# Thickness of the rejected germanium layer on oxidised silicon–germanium without interdiffusion

## Statement

A thick, uniform alloy $\mathrm{Si}_{1-x_0}\mathrm{Ge}_{x_0}$ is oxidised on a plane surface. Suppose that silicon is oxidised and germanium is not, that the rejected germanium collects as a pure layer between the oxide and the unchanged alloy, and that Si and Ge atoms occupy equal volumes. When the oxide has reached the thickness $X$, the germanium layer has the thickness

$$h=\frac{x_0\,X}{r\,(1-x_0)} . \tag{1}$$

Here $x_0$ is the atomic fraction of Ge in the alloy, and $r$ is the thickness of oxide formed per unit thickness of pure silicon consumed. Equation (1) holds under premises P1 to P7 below, whatever the time dependence of $X$. Three further results accompany it.

**Positions of the interfaces.** Measured as depths below the original surface, the top of the oxide lies at $z_s$, the bottom of the oxide at $z_i$, and the top of the unchanged alloy at $d$, with

$$z_s=-\Bigl(1-\frac1r\Bigr)X,\qquad z_i=\frac{X}{r},\qquad d=\frac{X}{r\,(1-x_0)} . \tag{2}$$

**Unequal atomic volumes.** If a Ge atom occupies $\beta$ times the volume of a Si atom, the thickness of the pure layer is

$$h_\beta=\beta\,\frac{x_0\,X}{r\,(1-x_0)} . \tag{3}$$

**Lower bound.** If the atomic volumes are equal but the rejected germanium is spread over a zone of width $w$ with any composition profile, then

$$w\ge h . \tag{4}$$

The pure layer is therefore the thinnest zone that can hold the rejected germanium.

## Premises and conventions

**P1. Planar geometry.** All interfaces are parallel planes, and the composition is uniform within each plane. The area of the sample stays fixed, so that a change of volume appears as a change of thickness. At the start there is neither oxide nor germanium layer.

**P2. Thick, relaxed alloy.** The starting alloy has a uniform Ge fraction $x_0$, with $0<x_0<1$, and a uniform volume per atom. It is thick enough for undisturbed alloy to remain beneath the reacted region. The undisturbed alloy is at rest and carries no flux of atoms.

**P3. Selective oxidation.** The oxide is stoichiometric $\mathrm{SiO_2}$ and contains no germanium. Each formula unit occupies the same constant volume $\Omega_{\mathrm{ox}}$.

**P4. No loss and no supply.** No Si or Ge atom leaves the sample, and none is added from the gas. The interfaces themselves store no atoms.

**P5. Pure layer without interdiffusion.** The rejected germanium forms a continuous layer of pure Ge directly beneath the oxide. The Ge fraction drops in a step from 1 to $x_0$ at the bottom of this layer. Silicon released from the alloy is transferred across the layer to the oxide, and the amount of silicon residing in the layer is set to zero. "Without interdiffusion" means here that no zone of mixed composition forms between the layer and the alloy.

**P6. Additive volumes.** A Si atom occupies the constant volume $\Omega_{\mathrm{Si}}$ and a Ge atom the constant volume $\Omega_{\mathrm{Ge}}$ anywhere in the unoxidised material, which contains no voids. Material of Ge fraction $x$ thus has the mean volume per atom $\Omega(x)=(1-x)\,\Omega_{\mathrm{Si}}+x\,\Omega_{\mathrm{Ge}}$.

**P7. Equal volumes.** The two atomic volumes are equal. The unoxidised material then has the same number density $n=1/\Omega_{\mathrm{Si}}$ at every composition.

Two volume ratios are defined by

$$r=\frac{\Omega_{\mathrm{ox}}}{\Omega_{\mathrm{Si}}},\qquad \beta=\frac{\Omega_{\mathrm{Ge}}}{\Omega_{\mathrm{Si}}} . \tag{5}$$

This $r$ is the one in the statement. A slab of pure silicon of thickness $s$ contains $s/\Omega_{\mathrm{Si}}$ atoms per unit area. They form the same number of $\mathrm{SiO_2}$ units, which by P1 make an oxide of thickness $s\,\Omega_{\mathrm{ox}}/\Omega_{\mathrm{Si}}=rs$. Premise P7 is the condition $\beta=1$.

The coordinate $z$ points into the sample and is fixed to the undisturbed alloy, with $z=0$ at the original surface. The oxide fills $z_s<z<z_i$, the germanium layer fills $z_i<z<d$, and the unchanged alloy fills $z>d$. Hence

$$X=z_i-z_s,\qquad h_\beta=d-z_i , \tag{6}$$

and $h$ denotes the value of $h_\beta$ at $\beta=1$. Symbols $N$ denote numbers of atoms per unit area. Fluxes and velocities are positive in the direction of increasing $z$.

## Derivation by counting atoms

Steps 1 to 5 use P1 to P6 and keep $\beta$ general. Premise P7 is imposed on their results.

### Step 1. Silicon bound in the oxide

By P3 an oxide of thickness $X$ contains $X/\Omega_{\mathrm{ox}}$ formula units per unit area. The overall reactions with steam and with oxygen are

$$\mathrm{Si+2\,H_2O\rightarrow SiO_2+2\,H_2},\qquad \mathrm{Si+O_2\rightarrow SiO_2}.$$

Each binds one Si atom per formula unit. For either oxidant, the number of Si atoms in the oxide is therefore

$$N_{\mathrm{ox}}=\frac{X}{\Omega_{\mathrm{ox}}}=\frac{X}{r\,\Omega_{\mathrm{Si}}} , \tag{7}$$

where the second form uses (5).

### Step 2. Alloy decomposed to supply this silicon

By P5 the alloy below the depth $d$ is unchanged, and by P2 no atom has crossed the plane that now marks its top. By P4 the atoms that originally filled $0<z<d$ are thus the Si and Ge atoms now found in the oxide and in the germanium layer. Their number is

$$N=\frac{d}{\Omega(x_0)} , \tag{8}$$

of which $(1-x_0)N$ are silicon and $x_0N$ are germanium. The layer holds no silicon, so all of this silicon is in the oxide:

$$(1-x_0)\,N=N_{\mathrm{ox}},\qquad\text{so that}\qquad N=\frac{N_{\mathrm{ox}}}{1-x_0} . \tag{9}$$

### Step 3. Germanium released

The oxide holds no germanium (P3), and none is lost (P4). All the germanium of the decomposed alloy is therefore in the layer. With (9), its amount is

$$N_{\mathrm{Ge}}=x_0N=\frac{x_0}{1-x_0}\,N_{\mathrm{ox}} . \tag{10}$$

The factor $x_0/(1-x_0)$ is the ratio of Ge atoms to Si atoms in the alloy, and so it is the number of Ge atoms released for each Si atom oxidised.

### Step 4. Thickness of the layer

The layer is pure and continuous (P5), and each of its atoms occupies $\Omega_{\mathrm{Ge}}$ (P6). Its thickness is its volume per unit area, $N_{\mathrm{Ge}}\Omega_{\mathrm{Ge}}$. Inserting (10) and then (7) gives

$$h_\beta=\Omega_{\mathrm{Ge}}\,\frac{x_0}{1-x_0}\,\frac{X}{r\,\Omega_{\mathrm{Si}}}=\beta\,\frac{x_0\,X}{r\,(1-x_0)} . \tag{11}$$

This proves (3). Setting $\beta=1$ according to P7 proves (1). The atomic volumes enter through the ratios $r$ and $\beta$, so their absolute size drops out of the thickness. The ratio $h_\beta/h$ equals $\beta$ at every $x_0$ and every $X>0$: imposing P7 on a system with unequal volumes changes the result by this one factor.

### Step 5. Positions of the interfaces

Equations (8), (9) and (7), with the mean volume from P6, give the depth of decomposed alloy:

$$d=\frac{X}{r\,\Omega_{\mathrm{Si}}}\,\frac{(1-x_0)\,\Omega_{\mathrm{Si}}+x_0\,\Omega_{\mathrm{Ge}}}{1-x_0}=\frac{X}{r}+\beta\,\frac{x_0\,X}{r\,(1-x_0)} . \tag{12}$$

The last term is $h_\beta$. The two relations (6) then yield

$$z_i=d-h_\beta=\frac{X}{r},\qquad z_s=z_i-X=-\Bigl(1-\frac1r\Bigr)X . \tag{13}$$

Neither position depends on $x_0$ or $\beta$, because the germanium keeps its volume and the unoxidised material shrinks by the volume of the silicon removed from it. For $r>1$ the depth $z_s$ is negative, and the oxide surface stands above the original surface.

For $\beta=1$ the two terms of (12) combine to $d=X/[r(1-x_0)]$, which completes the proof of (2). Comparison with (1) gives two equivalent relations,

$$h=x_0\,d,\qquad \frac{X}{d}=r\,(1-x_0) . \tag{14}$$

The oxide thickness per unit thickness of alloy decomposed is thus $r(1-x_0)$, which is smaller than the ratio $r$ defined for pure silicon.

## Derivation from the moving boundaries

A local balance at each interface gives (1) again and also fixes the transport that P5 implies. Take P1 to P7, and let $X(t)$ be any differentiable, non-decreasing function of time with $X(0)=0$. A dot denotes the time derivative. The upper and lower boundaries of the layer move with the velocities $v_i=\dot z_i$ and $v_d=\dot d$.

A species of number density $c$ and flux $J$ crosses a plane moving with velocity $v$ at the rate $J-cv$ per unit area. Where the species is neither stored nor consumed, this rate is the same on both sides of the plane. Inside the layer the densities are constant, $0$ for Si and $n$ for Ge. The continuity equation $\partial c/\partial t+\partial J/\partial z=0$ then makes the fluxes $J_{\mathrm{Si}}$ and $J_{\mathrm{Ge}}$ in the layer independent of depth.

**Lower boundary.** On the alloy side the fluxes vanish, and the densities are $n(1-x_0)$ for Si and $nx_0$ for Ge. Equating the crossing rates on the two sides gives

$$J_{\mathrm{Si}}=-n(1-x_0)\,v_d,\qquad J_{\mathrm{Ge}}-n\,v_d=-n\,x_0\,v_d . \tag{15}$$

The second relation reduces to $J_{\mathrm{Ge}}=n(1-x_0)v_d$, so the two fluxes are equal and opposite.

**Upper boundary.** No germanium enters the oxide, so its crossing rate is zero. Silicon arrives at the rate $-J_{\mathrm{Si}}$ and is bound in the oxide at the rate $\dot N_{\mathrm{ox}}$, which follows from (7). Hence

$$J_{\mathrm{Ge}}-n\,v_i=0,\qquad -J_{\mathrm{Si}}=\frac{n\dot X}{r} . \tag{16}$$

**Solution.** The second relation of (16) fixes $J_{\mathrm{Si}}$. The relations (15) then fix $v_d$ and $J_{\mathrm{Ge}}$, and the first relation of (16) fixes $v_i$:

$$J_{\mathrm{Ge}}=-J_{\mathrm{Si}}=\frac{n\dot X}{r},\qquad v_i=\frac{\dot X}{r},\qquad v_d=\frac{\dot X}{r\,(1-x_0)} . \tag{17}$$

The layer thickens at the difference of the two velocities:

$$\dot h=v_d-v_i=\frac{x_0}{r\,(1-x_0)}\,\dot X . \tag{18}$$

The coefficient of $\dot X$ is constant. Integration from $h=0$ at $X=0$ therefore returns (1) for any growth law $X(t)$. Two oxidations that satisfy the premises with the same $x_0$ and $r$, and that end at the same oxide thickness, leave the same layer even if their durations differ.

By (17), the oxide grows under these premises if and only if silicon passes through the germanium layer. An equal flux of germanium in the opposite direction carries the layer deeper into the sample. The transfer of silicon stipulated in P5 is thus needed for the oxidation to continue once the layer has formed.

## Consequences

### Origin of the denominator and the dilute form

With equal volumes, the oxide needs an amount of silicon equivalent to a pure slab of thickness $s=X/r$. An alloy slab of thickness $s$ falls short of this by $x_0s$, which is the thickness of the germanium it contains. A further alloy slab of thickness $x_0s$, taken to cover the shortfall, leaves a shortfall $x_0^2s$ and releases that thickness of germanium. Repeating the argument gives a geometric series, which converges because $x_0<1$:

$$h=s\sum_{k=1}^{\infty}x_0^{\,k}=\frac{x_0\,s}{1-x_0} . \tag{19}$$

The first $m$ terms sum to $h\,(1-x_0^{\,m})$. In particular, the first term is the dilute form

$$h_{\mathrm{dil}}=\frac{x_0X}{r}=(1-x_0)\,h , \tag{20}$$

which lies below $h$ by the fraction $x_0$ of $h$.

### Dependence on the parameters

Taking the logarithm of (1) and differentiating gives, to first order in small changes,

$$\frac{\delta h}{h}=\frac{\delta X}{X}-\frac{\delta r}{r}+\frac{1}{1-x_0}\,\frac{\delta x_0}{x_0} . \tag{21}$$

The layer thickness is proportional to $X$ and inversely proportional to $r$, and it rises faster than in proportion to $x_0$. Since it rises monotonically with $x_0$, equation (1) has a unique inverse. Multiplying it by $r(1-x_0)$ and collecting the terms in $x_0$ gives

$$x_0=\frac{r\,h}{X+r\,h} . \tag{22}$$

### Required thickness of the alloy

For an alloy of initial thickness $L$, premise P2 requires $d<L$. By (2) and (14) this condition takes the equivalent forms

$$X<r\,(1-x_0)\,L,\qquad h<x_0L . \tag{23}$$

The limiting value $x_0L$ is the thickness of all the germanium initially in the alloy, gathered into one pure layer.

### Proof of the lower bound

Drop P5 and keep the other premises. Let the Ge fraction beneath the oxide be a piecewise continuous function $x(z)$, with undisturbed alloy below the depth $b=z_i+w$. No atom crosses the plane $z=b$. The total number of Si and Ge atoms above it is $nb$ before oxidation and $n(b-z_i)+N_{\mathrm{ox}}$ afterwards. Equating the two and using (7) gives $z_i=X/r$, as in (13).

The germanium above the same plane is also conserved, and none of it is in the oxide:

$$n\,x_0\,b=n\int_{z_i}^{b}x(z)\,dz .$$

Dividing by $n$ and subtracting $x_0(b-z_i)$ from both sides gives the sum rule

$$\int_{z_i}^{z_i+w}\bigl[x(z)-x_0\bigr]\,dz=x_0\,z_i=\frac{x_0X}{r} . \tag{24}$$

The integrated excess of germanium over the original composition is thus independent of the shape of the profile. An atomic fraction cannot exceed 1, so the integrand is at most $1-x_0$, and

$$\frac{x_0X}{r}\le(1-x_0)\,w .$$

Division by $1-x_0$ gives $w\ge h$, which proves (4). Equality requires $x(z)=1$ throughout the zone, which is the pure layer of P5.

For a zone of uniform Ge fraction $x_1$, with $x_0<x_1\le1$, the integral in (24) equals $(x_1-x_0)w$. The width is then

$$w=\frac{x_0\,X}{r\,(x_1-x_0)}=\frac{1-x_0}{x_1-x_0}\,h , \tag{25}$$

and it reduces to (1) at $x_1=1$.

## Numerical illustration

A steam oxide of thickness $X$ = 200 nm is grown on a thick, relaxed silicon–germanium alloy of Ge fraction $x_0$ = 0.05. Premises P1 to P7 are adopted, with an assumed volume ratio $r$ = 2.2 and an assumed atomic density $n$ = 5.0 × 10²² cm⁻³. The results below are those of the model with these assumed parameters. The density enters the numbers of atoms and cancels from the thicknesses.

| Quantity | Equation | Value |
|---|---|---|
| Si atoms bound in the oxide, $N_{\mathrm{ox}}$ | (7) | 4.55 × 10¹⁷ cm⁻² |
| Atoms of alloy decomposed, $N$ | (9) | 4.78 × 10¹⁷ cm⁻² |
| Ge atoms in the layer, $N_{\mathrm{Ge}}$ | (10) | 2.39 × 10¹⁶ cm⁻² |
| Height of the oxide surface above the original surface, $-z_s$ | (2) | 109.09 nm |
| Depth of the bottom of the oxide, $z_i$ | (2) | 90.91 nm |
| Depth of the top of the unchanged alloy, $d$ | (2) | 95.69 nm |
| Thickness of the germanium layer, $h=d-z_i$ | (1) | 4.78 nm |

By (23), the alloy counts as thick if its initial thickness exceeds 95.7 nm. The dilute form (20) gives 4.55 nm, which is 5.0 % below $h$.

The layer thickness $h$ bends upward, away from the straight line of the dilute form, as the alloy becomes richer in germanium. The figure shows both against $x_0$ at fixed $X$ = 200 nm and $r$ = 2.2. They nearly coincide at $x_0$ = 0.05, whereas at $x_0=1/2$ the layer is twice as thick as the dilute form predicts and equals the equivalent thickness of silicon consumed, $X/r$ = 90.9 nm.

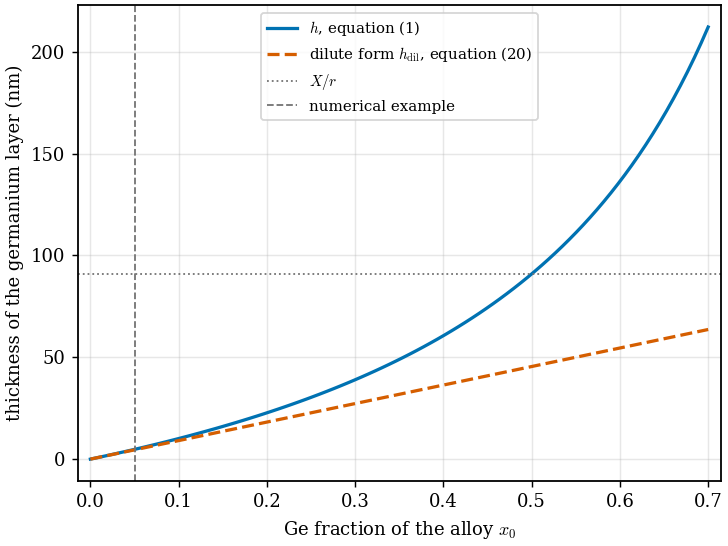

Relaxing P7 to an assumed ratio $\beta$ = 1.1 raises the layer thickness to 5.26 nm by (3). Relaxing P5 instead, to a uniform zone of assumed Ge fraction $x_1$ = 0.5, gives a width of 10.1 nm by (25), which exceeds $h$ as (4) requires.

With all seven premises in force, the 200 nm oxide leaves a pure germanium layer of thickness **$h$ = 4.78 nm**, which is 2.39 % of the oxide thickness.